# Clearing-time spread and dishing from plated topography

**The statement.** Plated copper stands at height $T$ above the dielectric plane in its down areas and at $T+H$ on its raised areas. With effective raised density $r$ and blanket removal rate $K$, copper that planarises before it clears has the clearing time

$$t_c=\frac{T+rH}{K}.$$

If dishing starts from zero at clearing and relaxes to $D_s$ with time constant $\tau$, a site that clears $\Delta t$ before the last one has, when the last one clears, the dishing

$$D=D_s\left[1-e^{-\Delta t/\tau}\right].$$

The comments below build this from two sites of two columns each.

**On “raised density”: count bumps, not metal.** The model layout has blocks of dense lines, 200 nm wide at a pitch of 400 nm. Superfill is taken to leave one continuous bump of height $H$ over each block, covering the lines and the spaces between them. The raised fraction $r$ of a site is therefore its block area fraction. The metal fraction is $fr$, where $f=$ 0.500 is the line width divided by the pitch. Putting $fr$ in place of $r$ would multiply the part of the clearing time due to bumps by $f$.

**On “planarises”: the two-column solution.** Let column $u$ be the bumps, with area fraction $r$, and column $d$ the down area, with fraction $1-r$. Three premises fix the motion:

- the removal rate is proportional to local pressure (Preston's law) and equals $K$ at the nominal pressure $P$;
- the mean pressure on each site stays $P$;
- the pad is flat and rigid until clearing.

At first the bumps carry the whole load. Their pressure is $P/r$, so

$$u=T+H-\frac{Kt}{r},\qquad d=T .$$

The columns are level at $t_p=rH/K$. Both then fall at $K$ and need a further $T/K$ to reach the dielectric plane. The sum is $t_c=(T+rH)/K$, as the general statement says.

**On the missing volume argument.** The mean height $m=ru+(1-r)d$ starts at $T+rH$. Because the pressures average to $P$, $m$ falls at $K$ however the load is shared between the columns. A flat surface reaching the plane has $m=0$, which gives the same $t_c$ without following the step.

**On “effective”.** If $r$ is a weighted average over neighbouring sites, the raised rate $K/r$ becomes a premise, with $r$ constant in time. The two stages still last $rH/K$ and $T/K$, provided both columns fall at $K$ after levelling. The volume argument does not carry over: a site with local raised fraction $\rho$ has mean pressure $\rho P/r$ in the first stage, which differs from $P$ when $\rho\ne r$. In the two-site model here, $r$ is the local fraction, and both routes hold.

**On “before clearing”: what a compliant pad changes.** Replace the rigid pad by a linear one. For a step $h=u-d$, let the pressure difference be $Ph/b$, with an assumed compliance length $b=$ 20 nm. The mean-pressure condition gives

$$p_u=P\left[1+(1-r)\frac hb\right],\qquad p_d=P\left[1-r\frac hb\right].$$

The down area is unloaded while $h>b/r$. For $H\ge b/r$ this stage lasts $(rH-b)/K$. Afterwards $\dot h=-Kh/b$, and the time remaining until $t_c$ is $(T+b)/K$. With both columns still counted as copper, the step at $t_c$ is

$$h(t_c)=\frac br\,e^{-1-T/b}.$$

The columns then sit at $(1-r)h$ and $-rh$ about the plane. The step vanishes as $b\to0$, which recovers the rigid-pad result.

**On “relaxes”: where $D_s$ and $\tau$ come from.** After clearing, a block shows copper lines of area fraction $f$ and, between them, a material with blanket rate $qK$. Let $D$ be the depth of the copper below that material. The same linear pad law, with mean pressure $P$ on the block, gives

$$p_{\rm Cu}=P\left[1-(1-f)\frac Db\right],\qquad p_{\rm between}=P\left[1+f\frac Db\right].$$

Subtracting the two removal rates yields

$$\dot D=(1-q)K-\frac{K}{\lambda}D,\qquad \lambda=\frac{b}{1-f+fq}.$$

Hence $\tau=\lambda/K$ and $D_s=(1-q)\lambda$. With $D=0$ at clearing, the solution is the exponential law of the statement. In this model $D_s$ and $\tau$ are tied together: $D_s/\tau=(1-q)K$ is the initial dishing rate.

**On “the last one”: numbers for two sites.** Both sites are given $T=$ 500 nm and $H=$ 200 nm. The rates are assumed: $K=$ 10 nm/s and $q=$ 0.05. The sites differ in their given bump fractions.

| Site | $r$ | Levelling time $t_p$ (s) | Clearing time $t_c$ (s) |
|---|---|---|---|
| 1, few blocks | 0.3 | 6 | 56 |
| 2, many blocks | 0.6 | 12 | 62 |

The spread is

$$\Delta t=\frac{(r_2-r_1)H}{K},$$

or 6 s. Using metal fractions would have given 3 s.

The relaxation parameters are $\tau=$ 3.81 s and $D_s=$ 36.2 nm. When site 2 clears, the lines of site 1 are dished by 28.7 nm, while those of site 2 start from zero. Extending the initial rate over the whole of $\Delta t$ would give 57 nm, which is larger because it omits the fall of pressure on the recessed copper.

For the compliant pad, the step at $t_c$ on site 1 is 3.41 × 10⁻¹⁰ nm, less than a millionth of this dishing. For these parameters the flat start is therefore consistent with the pad law used after clearing.

**On the rate that cancels.** Write $V_i=T_i+r_iH_i$ for the initial mean copper height of site $i$. For any number of sites with common $K$, $D_s$ and $\tau$, the last to clear has the largest $V$, and

$$D_i=(1-q)\lambda\left[1-e^{-(V_{\max}-V_i)/\lambda}\right].$$

At fixed $b$, $f$ and $q$, a change of $K$ rescales every time and leaves the dishing at the last clearing unchanged. Plated height differences set it.

**On layout.** Let $D_{\max}<D_s$ be the permitted dishing when the last site clears. Inverting the exponential gives

$$V_{\max}-V_i\le\lambda\ln\frac{D_s}{D_s-D_{\max}}.$$

With equal $T$ and $H$, dividing the right side by $H$ gives the permitted difference in bump fraction. For a given limit of 20 nm this is 0.153. The two sites above differ by 0.300, so they exceed it. The layout remedy within this model is to bring the block fractions closer together; equal fractions give $\Delta t=0$ and no dishing at the common clearing time.

Inverting the exponential means reading its curve backwards, from the permitted dishing to the permitted difference in bump fraction. The plot shows the dishing of site 1 when site 2 clears against $r_2-r_1$, for equal $T$, $H=$ 200 nm, $b=$ 20 nm, $f=$ 0.500 and $q=$ 0.05. The exponential law meets the limit at a difference of 0.153, whereas the extended initial rate reaches it already at 0.105 and would make the layout rule too strict.

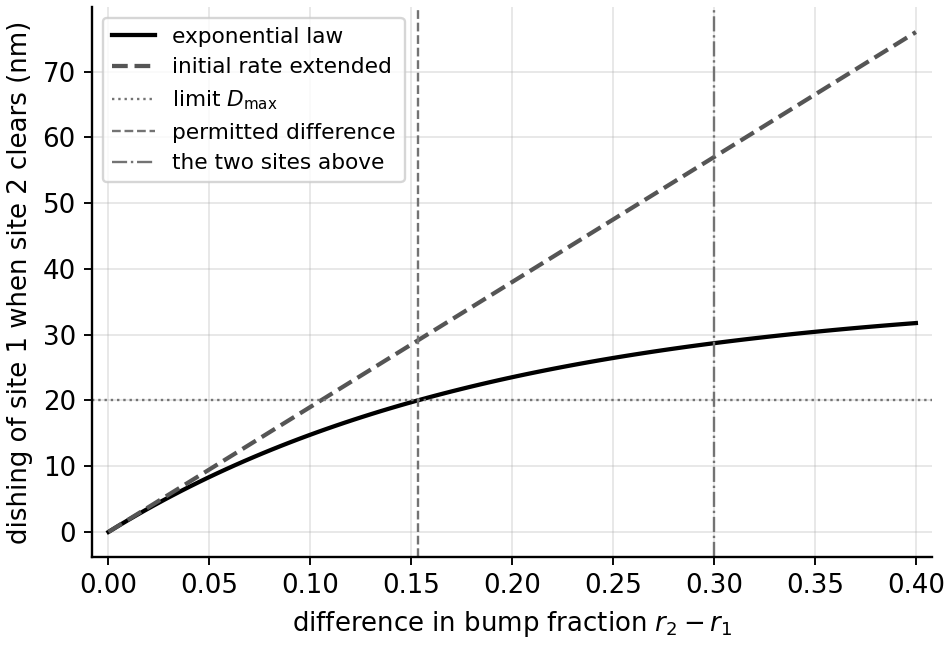

